Inverse problem: gate capacitance and mobility of an MoS₂ channel at 77 K

Data (made for this exercise, rounded as readings are)
- Temperature T = 77 K; width/length W/L = 2.
- Source-end density ns = 1.4 × 10¹³ cm⁻², drain-end density nd = 6.0 × 10¹² cm⁻², standard error σn = 10¹¹ cm⁻² each.
- Voltage between the channel ends V = 0.447 V, σV = 0.002 V.
- Current I = 8.59 × 10⁻⁵ A, σI = 3 × 10⁻⁷ A.

Wanted: gate capacitance per area C and mobility u, with standard errors.

Model
- One parabolic subband; assumed mass m = 0.5 mₑ and assumed total spin-valley degeneracy g = 4. The results belong to this model MoS₂ layer.
- Density of states per area and energy: D = g m/(2πħ²) = 4.18 × 10¹⁴ eV⁻¹ cm⁻².
- Local equilibrium, constant u, steady current without recombination.
- Gradual channel with constant C: band edge Ec obeys dEc = (q²/C) dn.
- q > 0; x runs from source to drain; I > 0 for electrons moving along +x; qV = EF(source) − EF(drain).

Step 1: statistics
Let y = n/(D kT) and η = (EF − Ec)/kT. Two-dimensional Fermi statistics give y = ln(1 + e^η), so
η = ln(e^y − 1), dη/dy = 1 + 1/(e^y − 1).
Here ys = 5.05 and yd = 2.16. Both exceed 1, which defines strong accumulation in these notes.

Step 2: current
I = −W u n dEF/dx, with dEF = (q²/C) dn + kT dη. Integrating over the channel:
I = (uW/L) S,
S = [q²/(2C) + 1/(2D)](ns² − nd²) + D(kT)²[B(ys) − B(yd)],
B(x) = ∫₀ˣ t/(e^t − 1) dt.

Step 3: capacitance from V
Integrating dEF alone gives qV = q²Δn/C + kT(ηs − ηd), with Δn = ns − nd. Define
F = qV − kT(ηs − ηd) = 0.427 eV.
Then C = q²Δn/F = 0.0300 F/m².

Step 4: mobility from I
With this C, S = 4.47 × 10¹² eV cm⁻², and
u = I L/(W S) = 60.0 cm² V⁻¹ s⁻¹.

Step 5: errors
Hold T, W/L and D fixed; take the data errors as independent and small enough for first order.
From step 1, kT dη/dn = r(y) = 1/[D(1 − e^(−y))]. Set
As = F + Δn r(ys), Ad = F + Δn r(yd), n̄ = (ns + nd)/2.
Differentiating ln C = ln(q²Δn) − ln F:
δC/C = (As δns − Ad δnd − qΔn δV)/(FΔn).
For u, eliminate C through q²Δn/C = F:
S = n̄F + (ns² − nd²)/(2D) + D(kT)²[B(ys) − B(yd)].
The last two terms have ns-derivative ns r(ys) and nd-derivative −nd r(yd). Since ns − n̄ = n̄ − nd = Δn/2,
δS = (As δns + Ad δnd)/2 + q n̄ δV,
δu/u = δI/I − δS/S.
Adding independent contributions in quadrature:
(σC/C)² = [(As² + Ad²)σn² + (qΔn σV)²]/(FΔn)²
(σu/u)² = (σI/I)² + [(As² + Ad²)σn² + (2q n̄ σV)²]/(4S²)

Answer
C = 0.0300 ± 5.7 × 10⁻⁴ F/m² (relative error 1.9 %)
u = 60.0 ± 0.54 cm² V⁻¹ s⁻¹ (relative error 0.91 %)
In both variances the two density errors together contribute more than the voltage error; for u they also contribute more than the current error.

Step 5 gives the relative errors of C and u plotted here against σn, with σV = 0.002 V, σI = 3 × 10⁻⁷ A and the measured values themselves held fixed. At small σn the curves level off, at a floor set by the voltage error for C and by the voltage and current errors for u, and u is the less certain result. The curves cross below the σn of the data (vertical line), where C is the less certain one and a smaller density error would still improve both.

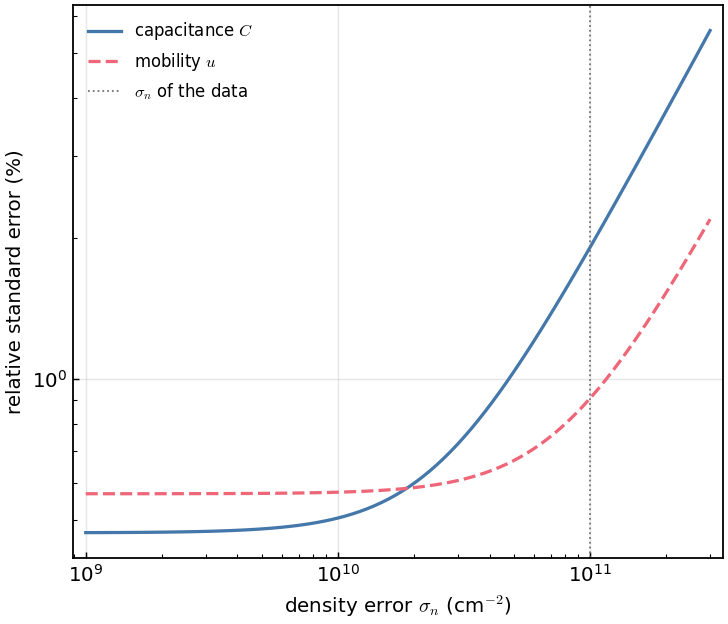

